Dear colleague,

The curvature at which your fused silica wafer and your oxidized silicon wafer settle, and the elastic energy that the bond then holds, follow from a model with four elastic sheets and three coordinates. I will solve that model in closed form, put numbers into it, and then show that the plate theory of the pair, with continuous thickness and arbitrary shape, has the same minimum.

The general statement is this. Take two wafers with spherical free curvatures $k_1$, $k_2$ and rigidities
\begin{equation}
B_i=\frac{E_i h_i^3}{12(1-\nu_i)},
\label{eq:B}
\end{equation}
where $h_i$ is the thickness, $E_i$ Young's modulus and $\nu_i$ Poisson's ratio. If they close without chuck forces and without interface shear, their common curvature and the energy stored per area are
\begin{equation}
k_*=\frac{B_1k_1+B_2k_2}{B_1+B_2},\qquad
U_*=\frac{B_1B_2}{B_1+B_2}\,(k_1-k_2)^2 .
\label{eq:main}
\end{equation}
The energy is counted from that of the two separate, unloaded wafers.

\paragraph{Conventions and premises.}
Wafer 1 is the silicon and lies below; wafer 2 is the silica and lies on top. Both are discs of radius $R$. The $z$ axis points upward for both, and within each wafer $z$ is measured from its own midplane. A spherical curvature $k$ means the deflection $w=kr^2/2$ at distance $r$ from the axis. The bow is $b=w(R)-w(0)=kR^2/2$, positive for a bowl and negative for a dome. The free curvatures refer to the orientation in the stack. If you measure the silica wafer with its bonding face up, reverse the sign of its curvature before using it, because turning a wafer over sends $w$ to $-w$.

I use five premises.
\begin{enumerate}
\item Each wafer is a homogeneous, linearly elastic Kirchhoff plate of uniform thickness. Normals to the midplane stay straight and normal, the stress $\sigma_{zz}$ is set to zero in the energy, and the strains are linear in the displacements, so that stretching proportional to the square of the slope is left out.
\item In the closed state the two wafers share one deflection $w$, up to a constant offset, over their whole area.
\item No chuck, weight or other outside load acts, and the temperature is fixed.
\item The bonding faces slide freely along each other during closure, so the in-plane displacements of the two wafers are independent.
\item The oxide is a film on the bonding face of the silicon with a fixed equibiaxial stress. It has no stiffness of its own, and its thickness is not counted in the geometry.
\end{enumerate}

\paragraph{The energy of a thin layer.}
Let the silicon be cut on (001), with $x$ and $y$ along cube axes. Write the in-plane strain as a dilatation and two shears,
\begin{equation}
s=\tfrac12(\varepsilon_{xx}+\varepsilon_{yy}),\qquad
d=\tfrac12(\varepsilon_{xx}-\varepsilon_{yy}),\qquad
g=\varepsilon_{xy}.
\end{equation}
With no transverse shear, Hooke's law for a cubic solid gives the energy per volume
\begin{equation}
W=C_{11}\left(s^2+d^2+\tfrac12\varepsilon_{zz}^2\right)
+C_{12}\left(s^2-d^2+2s\,\varepsilon_{zz}\right)+2C_{44}\,g^2 .
\end{equation}
The condition $\sigma_{zz}=\partial W/\partial\varepsilon_{zz}=0$ fixes $\varepsilon_{zz}=-2C_{12}s/C_{11}$. Substitution leaves
\begin{equation}
W=Ms^2+Pd^2+Qg^2,
\label{eq:W}
\end{equation}
with
\begin{equation}
M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}},\qquad
P=C_{11}-C_{12},\qquad Q=2C_{44}.
\label{eq:moduli}
\end{equation}
For uniaxial stress along a cube axis, Young's modulus and Poisson's ratio are
\begin{equation}
E=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}},\qquad
\nu=\frac{C_{12}}{C_{11}+C_{12}},
\end{equation}
so that $M=E/(1-\nu)$ and $P=E/(1+\nu)$. These are the $E$ and $\nu$ to use for the silicon in Eq.~\eqref{eq:B}. I treat the silica as isotropic, which is the special case $Q=P$. In either wafer an equibiaxial strain $s$ costs $Ms^2$ per volume. There is no factor $\tfrac12$, because each of the two in-plane directions contributes $\tfrac12Ms^2$.

\paragraph{Two sheets for each wafer.}
Allow a wafer two motions: a uniform dilatation $e$ of its midplane and a uniform change $\chi$ of its spherical curvature. The radial displacement at height $z$ is $(e-z\chi)r$. The radial and hoop strains are then equal,
\begin{equation}
s(z)=e-z\chi,\qquad d=g=0 .
\label{eq:strain}
\end{equation}
A positive $\chi$ compresses the upper half of the wafer.

Now concentrate the material in a few sheets that follow Eq.~\eqref{eq:strain}. One sheet cannot resist bending: if it sits at height $z_0$, the choice $e=z_0\chi$ removes its strain for any $\chi$. Two sheets at different heights are therefore the smallest choice. Give each half the material, an effective thickness $h/2$, and place them at $z=\pm a$. Their energy per area is
\begin{equation}
\frac{Mh}{2}\left[(e-a\chi)^2+(e+a\chi)^2\right]=Mh\,e^2+Mha^2\chi^2 .
\label{eq:sheets}
\end{equation}
The continuous wafer has
\begin{equation}
\int_{-h/2}^{h/2}M(e-z\chi)^2\,dz=Mh\,e^2+\frac{Mh^3}{12}\,\chi^2 .
\label{eq:cont}
\end{equation}
The two expressions agree for every $e$ and $\chi$ when
\begin{equation}
a=\frac{h}{2\sqrt3}.
\end{equation}
With this spacing the two sheets reproduce the energy of the wafer exactly for the two motions allowed. I write it as $Se^2+B\chi^2$, with the stretching stiffness $S=Mh$ and the rigidity $B=Mh^3/12$. Since $M=E/(1-\nu)$, this $B$ is the rigidity of Eq.~\eqref{eq:B}.

\paragraph{The free curvatures.}
I take the silica wafer to be free of stress at its curvature $k_2$. At curvature $k$ and midplane strain $e_2$ its energy is $S_2e_2^2+B_2(k-k_2)^2$.

I take the silicon to be flat and free of stress without its oxide. The film has stress $\sigma_{\rm ox}$, positive in tension, and thickness $t_{\rm ox}$, so it carries a force per length $f=\sigma_{\rm ox}t_{\rm ox}$. It lies at $z=h_1/2$, and its energy changes by $f$ times the sum of the two in-plane strains there. Measured from the flat state, the energy of wafer and film is
\begin{equation}
\begin{aligned}
&S_1e^2+B_1k^2+2f\left(e-\tfrac12h_1k\right)\\
&\qquad=S_1\left(e+\frac{f}{S_1}\right)^2+B_1(k-k_1)^2-\frac{f^2}{S_1}-B_1k_1^2 ,
\end{aligned}
\label{eq:film}
\end{equation}
where
\begin{equation}
k_1=\frac{fh_1}{2B_1}=\frac{6\,\sigma_{\rm ox}t_{\rm ox}}{M_1h_1^2}.
\label{eq:stoney}
\end{equation}
This is Stoney's formula: a compressive film on the upper face makes a dome. The last two terms of Eq.~\eqref{eq:film} are the energy of the free oxidized wafer, which is my zero. With $e_1=e+f/S_1$, the midplane strain counted from that free state, the remainder is $S_1e_1^2+B_1(k-k_1)^2$. The oxide has shifted the free state and left the stiffnesses unchanged, and both wafers now have energies of the same form.

\paragraph{The closed pair.}
Closure gives both wafers the same $k$, and free sliding leaves $e_1$ and $e_2$ independent. The four sheets thus have three coordinates and the energy
\begin{equation}
U=S_1e_1^2+S_2e_2^2+B_1(k-k_1)^2+B_2(k-k_2)^2 .
\label{eq:U}
\end{equation}
Introduce
\begin{equation}
B_\Sigma=B_1+B_2,\qquad B_r=\frac{B_1B_2}{B_1+B_2},\qquad \Delta=k_1-k_2 .
\end{equation}
The bending terms expand to $B_\Sigma k^2-2(B_1k_1+B_2k_2)k+B_1k_1^2+B_2k_2^2$. Completing the square in $k$ leaves the constant
\begin{equation}
B_1k_1^2+B_2k_2^2-\frac{(B_1k_1+B_2k_2)^2}{B_\Sigma}=B_r\Delta^2 ,
\end{equation}
and hence
\begin{equation}
U=B_r\Delta^2+B_\Sigma(k-k_*)^2+S_1e_1^2+S_2e_2^2 ,
\label{eq:square}
\end{equation}
with $k_*$ as in Eq.~\eqref{eq:main}. The last three terms are squares with positive coefficients. The minimum lies at $e_1=e_2=0$ and $k=k_*$, and its value is $U_*=B_r\Delta^2$. The model has given both parts of Eq.~\eqref{eq:main}.

The curvature changes of the two wafers are
\begin{equation}
k_*-k_1=-\frac{B_2}{B_\Sigma}\,\Delta,\qquad
k_*-k_2=\frac{B_1}{B_\Sigma}\,\Delta .
\label{eq:changes}
\end{equation}
The common curvature therefore lies between the free ones, nearer to that of the more rigid wafer. Wafer 1 holds the fraction $B_2/B_\Sigma$ of the stored energy and wafer 2 the fraction $B_1/B_\Sigma$, so the less rigid wafer holds more.

The bending moment per length in wafer $i$ is half the derivative of its energy with respect to $k$, since two principal curvatures change together:
\begin{equation}
T_i=B_i(k_*-k_i),\qquad T_1=-T_2=-B_r\Delta .
\end{equation}
These moments are uniform. They call for no transverse shear force, and so for no normal traction on the interior of the interface. At the rim each wafer needs an edge couple $T_i$ per length, which the other supplies through the constraint of common deflection and slope. The relation $T_1+T_2=0$ says that the rim of the pair is free of outside moments, as the third premise requires.

\paragraph{Numbers.}
Take $R=100$ mm, $h_1=725$ $\mu$m and $h_2=700$ $\mu$m, an oxide 500 nm thick, and a silica bow $b_2=20$ $\mu$m in the stack orientation. For silicon I use the compiled values $C_{11}=165.64$ GPa, $C_{12}=63.94$ GPa and $C_{44}=79.51$ GPa (Oses 2018). Equation~\eqref{eq:moduli} gives $M_1=180$ GPa, $P_1=102$ GPa and $Q_1=159$ GPa.

For the silica I take a model glass with the assumed values $E_2=70$ GPa and $\nu_2=0.17$, which give $M_2=84.3$ GPa and $P_2=Q_2=59.8$ GPa. For the oxide I take an assumed stress $\sigma_{\rm ox}=-300$ MPa. Every result below that depends on these three values belongs to the model pair.

The rigidities are $B_1=5.72$ J and $B_2=2.41$ J, so $B_r=1.70$ J. Equation~\eqref{eq:stoney} gives $k_1=-0.00950$ m$^{-1}$, a bow $b_1=-47.5$ $\mu$m, while the silica has $k_2=0.00400$ m$^{-1}$. A bowl rests on a dome: the free wafers touch at the centre and leave a gap of 67.5 $\mu$m at the rim. After closure,
\begin{equation}
k_*=-0.00550\ \mathrm{m}^{-1},\qquad
b_*=-27.5\ \mu\mathrm{m},\qquad
U_*=0.309\ \mathrm{mJ/m^2}.
\end{equation}

The table gives the state of the four sheets. The strain is the change from the free state, $\delta s=-z(k_*-k_i)$, and the energy is $M_ih_i\,\delta s^2/2$. By Eq.~\eqref{eq:film}, the terms linear in the strain change cancel between the silicon sheets and the film.
\begin{center}
\begin{tabular}{lrrr}
\hline
Sheet & $z$ ($\mu$m) & $\delta s$ (ppm) & Energy (mJ/m$^2$)\\
\hline
Silica, upper & $202$ & $1.92$ & $0.109$\\
Silica, lower & $-202$ & $-1.92$ & $0.109$\\
Silicon, upper & $209$ & $-0.837$ & $0.0458$\\
Silicon, lower & $-209$ & $0.837$ & $0.0458$\\
\hline
Sum & & & $0.309$\\
\hline
\end{tabular}
\end{center}
The sum is $U_*$. The silica, the less rigid wafer here, holds 70.4 percent of it. The whole pair stores $\pi R^2U_*=9.71$ $\mu$J, and the rim couple has magnitude 0.0229 N\,m per metre of edge. If joining the faces releases an adhesion energy $\Gamma$ per area, the fully closed pair lies lower in energy than the two separate wafers when $\Gamma>U_*$.

\paragraph{Comparison with the full plate problem.}
The model allowed neither a nonspherical shape nor a nonuniform stretch. Now admit any common deflection $w(x,y)$ and any midplane displacements, and restore the continuous thickness. Split the curvature tensor in the same way as the strain,
\begin{equation}
\kappa_s=\tfrac12(w_{xx}+w_{yy}),\qquad
\kappa_d=\tfrac12(w_{xx}-w_{yy}),\qquad
\kappa_g=w_{xy},
\end{equation}
where subscripts on $w$ denote derivatives. Let $s_i$, $d_i$, $g_i$ be the midplane strains counted from the free state. The strain changes at height $z$ are $s_i-z(\kappa_s-k_i)$, $d_i-z\kappa_d$ and $g_i-z\kappa_g$. The film couples to the dilatation alone, and Eq.~\eqref{eq:film} absorbs it at each point as before.

Integrate Eq.~\eqref{eq:W} through each thickness. The terms odd in $z$ drop out, and the terms in $\kappa_s$ are the bending terms of Eq.~\eqref{eq:U} with $\kappa_s$ in place of $k$. The same completed square then gives the local energy per area
\begin{equation}
\begin{aligned}
u(x,y)=U_*&+B_\Sigma(\kappa_s-k_*)^2+A_d\kappa_d^2+A_g\kappa_g^2\\
&+\sum_{i=1}^{2}h_i\left(M_is_i^2+P_id_i^2+Q_ig_i^2\right),
\end{aligned}
\label{eq:local}
\end{equation}
with
\begin{equation}
A_d=\frac{P_1h_1^3+P_2h_2^3}{12},\qquad
A_g=\frac{Q_1h_1^3+Q_2h_2^3}{12}.
\end{equation}
All the moduli are positive, so $u\ge U_*$ at every point. Equality requires vanishing midplane strains, $w_{xx}=w_{yy}=k_*$ and $w_{xy}=0$. These conditions can be met everywhere at once, and their solution is
\begin{equation}
w=\tfrac12k_*(x^2+y^2)
\end{equation}
up to a rigid translation and tilt. This state is the minimum of the full problem, and it is one of the states that the four sheets can take.

For (001) silicon and isotropic silica with spherical free shapes, the small model is therefore exact under the five premises, for two reasons: its sheets reproduce the thickness integral, and its one shape function contains the minimizing deflection. The radius did not enter the argument, so Eq.~\eqref{eq:main} holds for any connected outline that the two wafers share. The moduli $P_i$ and $Q_i$ multiply terms that vanish at the minimum, so the cubic anisotropy of the (001) wafer leaves the closed shape spherical.

As a check on one axisymmetric departure from the spherical shape, add a second shape function to the model. Put
\begin{equation}
w=\frac{kr^2}{2}+\frac{qr^4}{4R^2},\qquad \rho=\frac{r}{R}.
\end{equation}
With polar angle $\theta$, the curvatures are $\kappa_s=k+2q\rho^2$, $\kappa_d=q\rho^2\cos2\theta$ and $\kappa_g=q\rho^2\sin2\theta$. The disc averages of $\rho^2$ and $\rho^4$ are $\tfrac12$ and $\tfrac13$. With the midplane strains at zero, the average of Eq.~\eqref{eq:local} is
\begin{equation}
\bar u=U_*+B_\Sigma(k+q-k_*)^2+\frac{2B_\Sigma+A_d+A_g}{6}\,q^2 .
\end{equation}
The coefficient of the last term is positive, 4.66 J for our pair. The minimum is at $q=0$ and $k=k_*$, and the added function does not lower the energy.

\paragraph{The sliding at the minimum.}
The fourth premise has a consequence that you can look for with marks on the two bonding faces. Counted from the free states, the silicon face changes its strain by $e_1-\tfrac12h_1(k-k_1)$ and the silica face by $e_2+\tfrac12h_2(k-k_2)$. The second minus the first is
\begin{equation}
\eta=e_2-e_1+\tfrac12h_1(k-k_1)+\tfrac12h_2(k-k_2),
\end{equation}
and the silica face moves outward relative to the silicon face by $\eta r$. At the minimum, Eq.~\eqref{eq:changes} gives
\begin{equation}
\eta_*=\frac{h_2B_1-h_1B_2}{2B_\Sigma}\,\Delta
=\frac{h_1h_2\left(M_1h_1^2-M_2h_2^2\right)}{24\,B_\Sigma}\,\Delta .
\end{equation}
For our pair $\eta_*=-1.87$ ppm, so at the rim the silica face slides inward by 187 nm. For unequal free curvatures the sliding vanishes when $M_1h_1^2=M_2h_2^2$, which here would need a silica thickness of 1.06 mm.

The same three coordinates show what changes if this sliding is forbidden. With $H=(h_1+h_2)/2$, the mismatch is $\eta=\eta_*+e_2-e_1+H(k-k_*)$. Minimize Eq.~\eqref{eq:square} subject to $\eta=0$ by adding $2\lambda\eta$ to it, with a Lagrange multiplier $\lambda$. Stationarity gives $e_1=\lambda/S_1$, $e_2=-\lambda/S_2$ and $k-k_*=-H\lambda/B_\Sigma$. The constraint then fixes
\begin{equation}
\lambda=\frac{\eta_*}{C},\qquad
C=\frac1{S_1}+\frac1{S_2}+\frac{H^2}{B_\Sigma},
\end{equation}
so that the curvature and energy of the constrained model are
\begin{equation}
k_c=k_*-\frac{H\eta_*}{B_\Sigma C},\qquad
U_c=U_*+\frac{\eta_*^2}{C}.
\end{equation}
Our pair would then have a bow of $-18.1$ $\mu$m in place of $-27.5$ $\mu$m, and it would store 13.1 percent more energy. Equation~\eqref{eq:main} thus fails if the faces are held in register ($\eta=0$), except when $\eta_*=0$.

Forbidding the sliding shifts the curvature from $k_*$ to $k_c$, and the figure shows both closed bows against the silica thickness, with $h_1=725$ $\mu$m and the free bows $b_1=-47.5$ $\mu$m and $b_2=20$ $\mu$m held fixed. As the silica thickens, both bows move from that of the free silicon toward that of the free silica. The curves cross at $h_2=1.06$ mm, where $\eta_*=0$: holding the faces in register moves the bow toward $b_2$ for thinner silica, such as your 700 $\mu$m wafer, and toward $b_1$ for thicker silica.

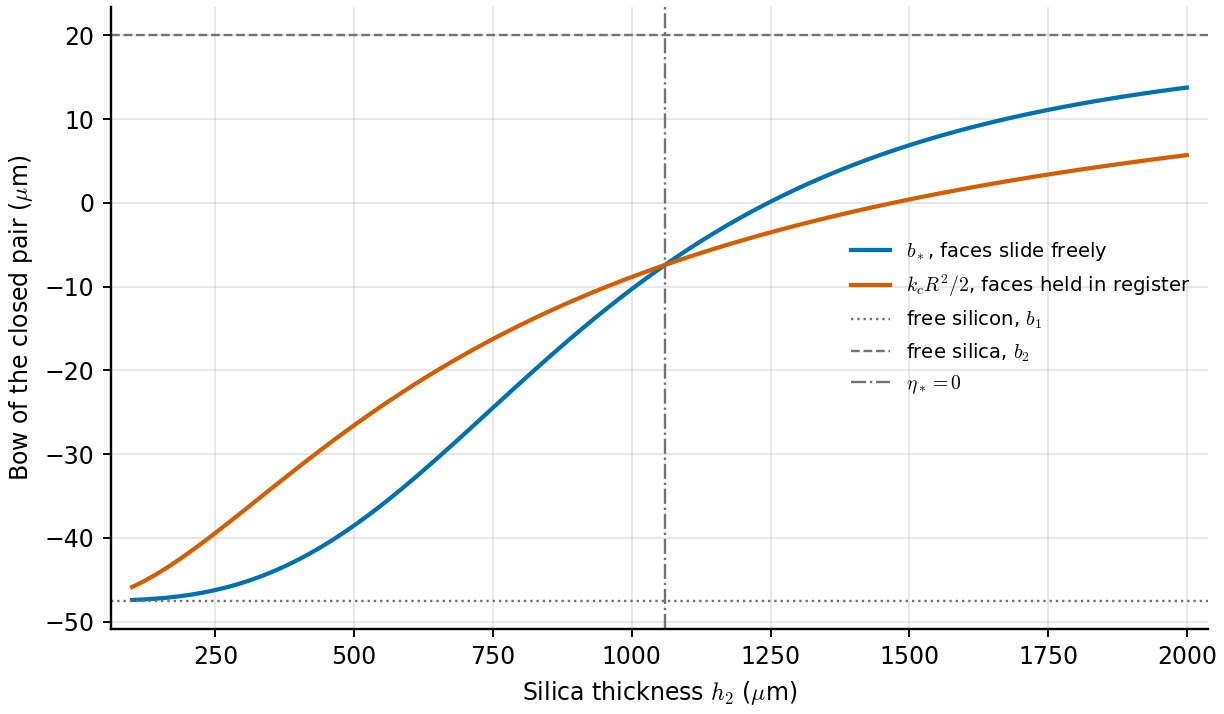

\paragraph{What three bows give you.}
Suppose that you measure the two free bows, with $b_1\ne b_2$, and the bow of the closed pair, all in the stack orientation. The balance $T_1+T_2=0$ gives the ratio of the rigidities. The first of Eqs.~\eqref{eq:changes} gives $B_r\Delta=B_1(k_1-k_*)$, and with it the energy:
\begin{equation}
\frac{B_2}{B_1}=\frac{b_1-b_*}{b_*-b_2},\qquad
U_*=\frac{4B_1}{R^4}\,(b_1-b_*)(b_1-b_2).
\end{equation}
Neither relation contains the elastic constants of the silica or the stress of the oxide. For a pair of (001) silicon and isotropic silica that has spherical free shapes and meets the five premises, the three bows, the radius and the rigidity of the silicon wafer give you both the rigidity of your silica wafer and the energy stored by closure, without the values that I assumed.